\section*{Riesz projector and complex branch points in a two-state LiF model}

\subsection*{Problem}

Let $h(X)$ be a Hermitian matrix of class $C^k$, $k\ge1$, in a real nuclear coordinate $X$. Let $E(X)$ be a simple eigenvalue with projector $P(X)$, separated from the rest of the spectrum by a gap $g(X)>0$. Norms are operator norms, and a prime denotes $d/dX$.

(a) Show that $P$ is as smooth as $h$, find $P'$ and bound its norm. For $h_0+\lambda V$ with Hermitian $h_0$ and $V$, find a disc of complex $\lambda$ in which the power series of $P$ and $E$ converge.

(b) Model the LiF molecule at bond length $X>0$ by an ionic and a covalent state, orthonormal and independent of $X$, with
\begin{equation}
H(X)=\begin{pmatrix}\Delta-K/X & W\\ W & 0\end{pmatrix},\qquad
K=\frac{e^2}{4\pi\varepsilon_0}=14.40\ \text{eV\,\AA}.
\end{equation}
The ionic asymptote $\Delta=2.0$ eV and the constant coupling $W=0.025$ eV are assumed parameters, so all numerical results are the model's. For the lower level, compare $\|P'\|$ with its bound at the crossing $X_c$ of the diagonal elements and at $X_1=6.0$ \AA.

(c) Locate the complex branch points and compare the radii of convergence with the guarantee from (a).

\subsection*{Solution}

\paragraph{(a) General bounds.}
Fix $X_0$, and let $\Gamma$ be the counterclockwise circle of radius $g(X_0)/2$ about $E(X_0)$. Eigenvalues are continuous, so for $X$ near $X_0$ the circle encloses $E(X)$ and leaves the other eigenvalues outside. The spectral theorem gives
\begin{equation}\label{eq:split}
G(z)=(h-z)^{-1}=\frac{P}{E-z}+S(z),
\end{equation}
with $S$ analytic on and inside $\Gamma$. Its value $R=S(E)=(h-E)^{-1}(1-P)$, the inverse being taken on the range of $1-P$, is the reduced resolvent; it obeys $RP=PR=0$ and $\|R\|=1/g$. The residue theorem yields the Riesz formula
\begin{equation}\label{eq:riesz}
P=\frac{i}{2\pi}\oint_\Gamma (h-z)^{-1}\,dz .
\end{equation}
The contour is fixed and matrix inversion is analytic, so $P$ is $C^k$, and analytic if $h$ is.

Differentiate \eqref{eq:riesz} using $G'=-Gh'G$, and insert \eqref{eq:split}. The pure double pole and the analytic term integrate to zero, leaving the two cross terms:
\begin{equation}\label{eq:dP}
P'=-(Rh'P+Ph'R).
\end{equation}
With $B=Rh'P$ we have $B^2=0$, hence $(P')^2=B^\dagger B+BB^\dagger$. These two terms act on orthogonal subspaces and each has norm $\|B\|^2$. Therefore
\begin{equation}\label{eq:bound}
\|P'\|=\|Rh'P\|\le\frac{\|h'\|}{g}.
\end{equation}
For a normalised eigenvector $\psi$, differentiating $P\psi=\psi$ gives $(1-P)\psi'=-B\psi$. Thus $\|P'\|=\|(1-P)\psi'\|$ is the magnitude of the non-adiabatic coupling to the other levels.

Now let $h_0$ have gap $g_0$ and resolvent $G_0$. On its circle $\Gamma$, $\|G_0\|=2/g_0$, so the Neumann series
\begin{equation}
(h_0+\lambda V-z)^{-1}=G_0\sum_{n=0}^\infty(-\lambda VG_0)^n
\end{equation}
converges uniformly on $\Gamma$ when
\begin{equation}\label{eq:disc}
|\lambda|<\frac{g_0}{2\|V\|}.
\end{equation}
Termwise integration makes $P(\lambda)$ analytic in this disc. Its trace counts the enclosed eigenvalues and is continuous, so it stays equal to 1. Hence $E(\lambda)=\operatorname{tr}[(h_0+\lambda V)P(\lambda)]$ is analytic there too.

\paragraph{(b) Coupling in the model.}
Define
\begin{equation}
X_c=\frac{K}{\Delta}=7.200\ \text{\AA},\qquad
x=1-\frac{X_c}{X},\qquad
w=\frac{2W}{\Delta}=0.0250.
\end{equation}
Then $\Delta-K/X=\Delta x$. Subtracting $\Delta x/2$ times the identity from $H$ changes neither projectors nor gap and gives, with the Pauli matrices,
\begin{equation}
h=\frac{\Delta}{2}\,(w\sigma_x+x\sigma_z).
\end{equation}
With $s=\sqrt{x^2+w^2}$, the lower level has
\begin{equation}\label{eq:model}
E=-\frac{\Delta s}{2},\qquad g=\Delta s,\qquad
P=\frac12\left(1-\frac{w\sigma_x+x\sigma_z}{s}\right).
\end{equation}
Inserting $R=(1-P)/g$ and $h'=\Delta X_c\sigma_z/(2X^2)$ in \eqref{eq:dP} gives
\begin{equation}
P'=\frac{wX_c}{2s^3X^2}\,(x\sigma_x-w\sigma_z),\qquad
\|P'\|=\frac{wX_c}{2s^2X^2},\qquad
\frac{\|h'\|}{g}=\frac{X_c}{2sX^2}.
\end{equation}
The ratio of the norm to its bound is $w/s=2W/g$. At $X_c$ the gap is $2W=0.0500$ eV, and \eqref{eq:bound} is an equality:
\begin{equation}
\|P'(X_c)\|=\frac{1}{2wX_c}=2.78\ \text{\AA}^{-1}.
\end{equation}
At $X_1$ we have $x=-0.200$ and $g=0.403$ eV, so
\begin{equation}
\|P'(X_1)\|=0.0616\ \text{\AA}^{-1}
<\frac{\|h'\|}{g}=0.496\ \text{\AA}^{-1}.
\end{equation}

The plot below shows $\|P'\|$ and its bound $\|h'\|/g$ on a logarithmic scale against the bond length, for $\Delta=2.0$ eV and $W=0.025$ eV. Both peak sharply near the crossing and touch at $X_c=7.200$ \AA. On either side the coupling falls faster than the bound, their ratio $2W/g$ dropping to 0.124 at $X_1$.

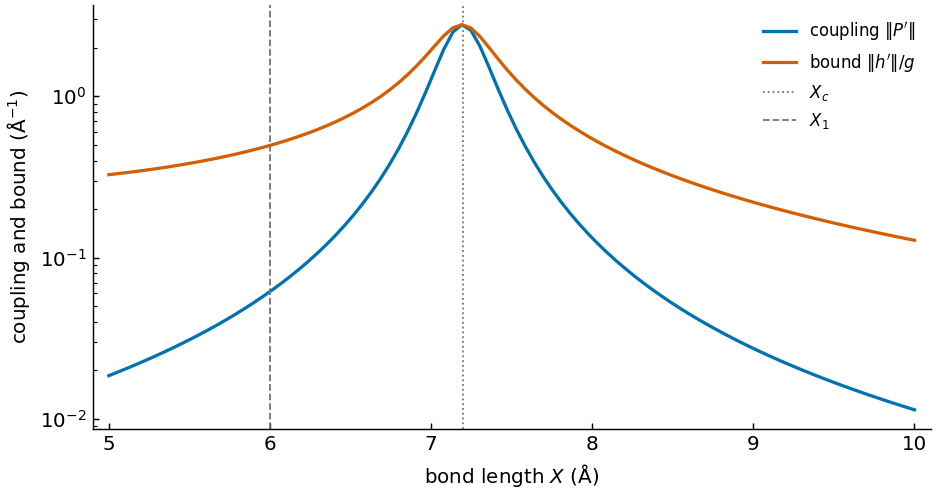

\paragraph{(c) Branch points.}
The two eigenvalues meet where $s=0$, at $x=\pm iw$. There $h=W(\sigma_x\pm i\sigma_z)$ is nonzero with vanishing square, so it is not diagonalisable. By \eqref{eq:model}, $E$ has a square-root branch point and $P$ diverges as $(x\mp iw)^{-1/2}$. The series about a real point $x_0$ therefore have radius $\sqrt{x_0^2+w^2}$.

To apply \eqref{eq:disc}, put $\lambda=x-x_0$ and $V=\Delta\sigma_z/2$:
\begin{equation}
\frac{g_0}{2\|V\|}=\frac{\Delta\sqrt{x_0^2+w^2}}{\Delta}=\sqrt{x_0^2+w^2}.
\end{equation}
The guarantee equals the radius of convergence, which is $0.0250$ at the crossing and $0.202$ at $X_1$. Consequently the factor $1/2$ in \eqref{eq:disc} cannot be increased in the general statement.

In terms of the bond length,
\begin{equation}
P=\frac12\left(1-\frac{wX\sigma_x+(X-X_c)\sigma_z}{\sqrt{w^2X^2+(X-X_c)^2}}\right),
\end{equation}
whose singularities are the zeros of the radicand,
\begin{equation}
X_\pm=\frac{X_c}{1\mp iw}=(7.195\pm 0.1799\,i)\ \text{\AA}.
\end{equation}
The Taylor series of $P$ in $X-X_c$ thus has radius
\begin{equation}
\rho=|X_\pm-X_c|=\frac{wX_c}{\sqrt{1+w^2}}=0.1799\ \text{\AA}.
\end{equation}
The gap criterion $|x|<w$ reads $|X-X_c|<w|X|$. Since $|X|\ge X_c-|X-X_c|$, it guarantees convergence within
\begin{equation}
\rho_0=\frac{wX_c}{1+w}=0.1756\ \text{\AA}<\rho .
\end{equation}
Because $|X_1-X_c|=1.20$ \AA\ exceeds $\rho$, the series about the crossing diverges at $X_1$, although $P$ is analytic at every real $X>0$.